**The lines annotated.** For a rectangular d band of width $W$ holding $N$ electrons per atom, with $z$ neighbours per atom,

$$\frac{W^2}{12}=\mu_2=\frac z5\left(V_\sigma^2+2V_\pi^2+2V_\delta^2\right),\qquad U=-\frac{W}{20}\,N(10-N).$$

Here $V_\sigma,V_\pi,V_\delta$ are the two-centre hopping integrals $dd\sigma,dd\pi,dd\delta$, and $U$ is the bond energy per atom. Each comment below supplies one step.

**Comment 1: what is assumed.**

- Every atom $i$ carries five orthonormal d orbitals $|i\alpha\rangle$, all with on-site energy $\varepsilon_d$. Energies are measured from $\varepsilon_d$, so $\varepsilon_d=0$.
- All atoms are equivalent. Each is coupled to $z$ neighbours at one common distance, and all other hops are set to zero.
- The block $h$ of hops between two neighbours has the axial and mirror symmetry of the bond, and its hopping integrals are real.
- The two spin directions are degenerate, the temperature is zero, and $0\le N\le 10$.
- The free atom has the same $N$ electrons at the level $\varepsilon_d$.
- The density of states per atom is replaced by a rectangle with the same area, mean and variance.

**Comment 2: why the second moment is a sum of squared hops.** Let $|n\rangle$ be the eigenstates of the Hamiltonian $H$, with energies $\varepsilon_n$. The local density of states of one orbital, for one spin, is

$$n_{i\alpha}(\varepsilon)=\sum_n|\langle i\alpha|n\rangle|^2\,\delta(\varepsilon-\varepsilon_n).$$

Multiply by $\varepsilon^p$, integrate, and use $\sum_n|n\rangle\varepsilon_n^p\langle n|=H^p$. The moment averaged over the five orbitals is then

$$\mu_p=\frac15\sum_\alpha\int\varepsilon^p\,n_{i\alpha}(\varepsilon)\,d\varepsilon=\frac15\sum_\alpha\langle i\alpha|H^p|i\alpha\rangle .$$

This gives $\mu_0=1$ and $\mu_1=\varepsilon_d=0$. For $p=2$, insert the complete set $|j\beta\rangle$ between the two factors of $H$:

$$\mu_2=\frac15\sum_{\alpha}\sum_{j\beta}|\langle i\alpha|H|j\beta\rangle|^2=\frac15\sum_{j\neq i}\mathrm{Tr}\left[h_{ij}h_{ij}^\dagger\right].$$

The term $j=i$ vanishes because the on-site block is zero. No eigenstate had to be computed.

**Comment 3: why bond directions drop out.** Let $\mathbf n$ be the unit vector along a bond and $\mathbf L$ the orbital angular momentum in units of $\hbar$. Rotations about the bond leave $h$ unchanged, so $h$ is diagonal in the eigenvalue $m$ of $\mathbf n\cdot\mathbf L$. A mirror plane containing the bond exchanges $m$ and $-m$, so these two have equal elements. The diagonal elements are therefore $V_\sigma$ for $m=0$, $V_\pi$ for $m=\pm1$ and $V_\delta$ for $m=\pm2$.

In crystal axes the same block can be written with $P=(\mathbf n\cdot\mathbf L)^2$, whose eigenvalues are 0, 1, 1, 4, 4:

$$h(\mathbf n)=V_\sigma\frac{(1-P)(4-P)}{4}+V_\pi\frac{P(4-P)}{3}+V_\delta\frac{P(P-1)}{12}.$$

Each fraction equals 1 on its own eigenspace of $P$ and 0 on the other two. The matrix elements of $h$ depend on $\mathbf n$, but its eigenvalues do not. Hence

$$\mathrm{Tr}\left[hh^\dagger\right]=V_\sigma^2+2V_\pi^2+2V_\delta^2\equiv S .$$

Every neighbour contributes $S$, so $\mu_2=zS/5$.

The average over five orbitals matters. A single bond along $z$ gives the $m=0$ orbital a second moment $V_\sigma^2$ and each $m=\pm2$ orbital $V_\delta^2$. The trace is what is independent of direction.

**Comment 4: where the 12 comes from, and what $W$ means.** A rectangle has three parameters: height, centre and width. The area per atom is 10 (five orbitals, two spins), so the height is $10/W$. The centre is $\mu_1=0$. The width follows from the variance of the normalised density $1/W$:

$$\mu_2=\frac1W\int_{-W/2}^{W/2}\varepsilon^2\,d\varepsilon=\frac{W^2}{12},\qquad W=\sqrt{12\mu_2}=\sqrt{\frac{12zS}{5}} .$$

Thus $W$ is the width of the rectangle with the right variance, which need not be the distance between the extreme eigenvalues. Two sites with one orbital each and hop $V$ show the difference. Their levels $\pm V$ lie $2|V|$ apart, while $\mu_2=V^2$ gives $\sqrt{12\mu_2}=2\sqrt3\,|V|$.

**Comment 5: the filling integral.** The Fermi energy $E_F$ follows from counting electrons:

$$N=\frac{10}{W}\left(E_F+\frac W2\right)\quad\Rightarrow\quad E_F=W\left(\frac N{10}-\frac12\right).$$

The free atom's band energy is $N\varepsilon_d=0$, so the bond energy is the energy of the occupied states:

$$U=\frac{10}{W}\int_{-W/2}^{E_F}\varepsilon\,d\varepsilon=\frac5W\left(E_F-\frac W2\right)\left(E_F+\frac W2\right).$$

The two brackets are $-W(10-N)/10$ and $WN/10$. Therefore

$$U=-\frac5W\cdot\frac{W^2N(10-N)}{100}=-\frac{W}{20}N(10-N).$$

At fixed $W$ this is unchanged by $N\to10-N$, vanishes for an empty or full band, and has its minimum $-5W/4$ at $N=5$.

**Comment 6: why there is no factor ½ for shared bonds.** Orthonormality gives $\sum_{i\alpha}|\langle i\alpha|n\rangle|^2=1$. The local densities therefore divide each eigenstate among the atoms without counting any part twice. Summing $U$ over atoms gives the total energy of the occupied states.

**Comment 7: what "scales as $\sqrt z$" holds fixed.** Inserting $W$ gives

$$U=-\frac{N(10-N)}{20}\sqrt{\frac{12\,S}{5}}\;\sqrt z .$$

The scaling holds at fixed $N$ and fixed $S$, hence at fixed bond length when the hops depend on distance. An atom owns $z/2$ bonds, so the energy per bond varies as $z^{-1/2}$: bonds weaken as neighbours are added.

Taking one neighbour away from an atom changes the magnitude of its bond energy in proportion to

$$\sqrt z-\sqrt{z-1}=\frac{1}{\sqrt z+\sqrt{z-1}} .$$

For $z>1$ this is smaller than the mean share per neighbour, $\sqrt z/z=1/\sqrt z$.

Taking one neighbour away is compared in the figure with the mean share per neighbour, at fixed $N$ and $S$ and in units of $|U|$ at $z=1$. The two curves start together at $z=1$ and both fall as neighbours are added, the removal curve faster at first. At $z=12$ the removal changes the bond energy by 0.147, while the mean share is 0.289.

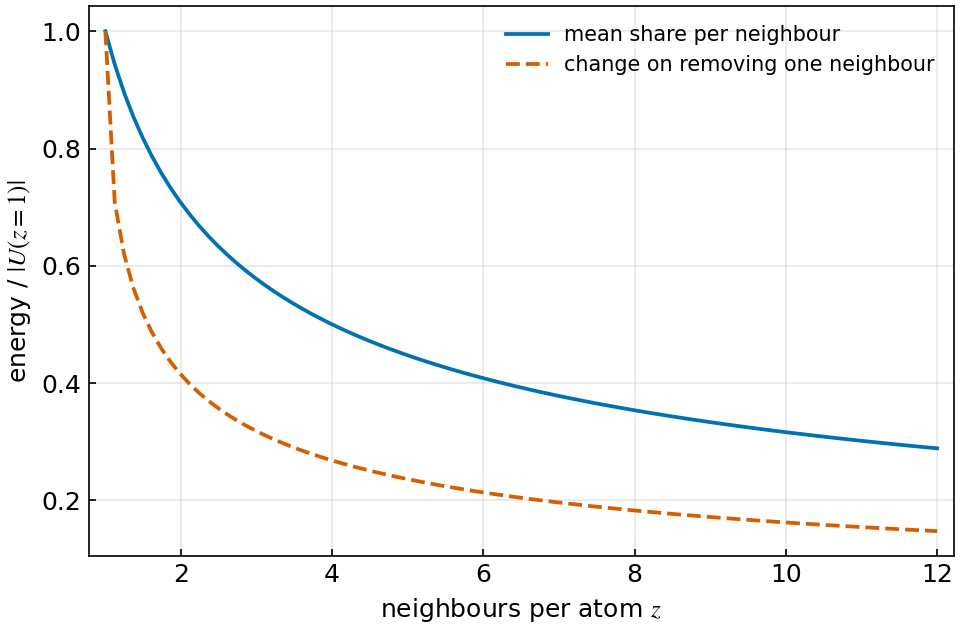

**Comment 8: from $\sqrt z$ to the Finnis–Sinclair form.** Now let the atoms be inequivalent, with on-site energies $\varepsilon_i$. Assume that these adjust until each atom holds the same $N$ electrons, and give atom $i$ a rectangle of width $W_i$ centred on its first moment $\varepsilon_i$. The common Fermi energy then satisfies $E_F-\varepsilon_i=W_i(N/10-1/2)$.

Take moments about $\varepsilon_i$. The on-site block of $H-\varepsilon_i$ at atom $i$ is zero, so the step in Comment 2 again leaves the hops from $i$, whatever the neighbours' on-site energies are:

$$\mu_2^{(i)}=\frac15\sum_{j\ne i}S(R_{ij}),$$

where $R_{ij}$ is the distance between atoms $i$ and $j$. With energies measured from $\varepsilon_i$, the filling integral is that of Comment 5, and

$$U_i=-A\sqrt{\sum_{j\ne i}S(R_{ij})},\qquad A=\frac{N(10-N)}{20}\sqrt{\frac{12}{5}} .$$

The square root of a sum of pair functions is the attractive part of a Finnis–Sinclair potential. Adding a sum of pair repulsions completes that form.

**Comment 9: the series from Y to Ag in numbers.** Take a model series in which every member has the same assumed hops $V_\sigma=$ −0.9 eV, $V_\pi=$ 0.6 eV and $V_\delta=$ −0.15 eV, and the same assumed coordination $z=$ 12. The valence count rises from 3 for Y to 11 for Ag. One valence electron per atom is assumed to lie outside the d band, so $N$ runs from 2 to 10.

The second moment gives $\sqrt{\mu_2}=$ 1.94 eV and hence $W=$ 6.73 eV. The d-band contribution to the cohesive energy is $-U=WN(10-N)/20$:

| Model member | $N$ | $-U$ (eV per atom) |
|---|---|---|
| Y | 2 | 5.39 |
| Zr | 3 | 7.07 |
| Nb | 4 | 8.08 |
| Mo | 5 | 8.42 |
| Tc | 6 | 8.08 |
| Ru | 7 | 7.07 |
| Rh | 8 | 5.39 |
| Pd | 9 | 3.03 |
| Ag | 10 | 0 |

The model's d-band cohesion follows a parabola with its maximum at the half-filled member, Mo. It vanishes at Ag, where bonding and antibonding states are all occupied and their energies sum to zero.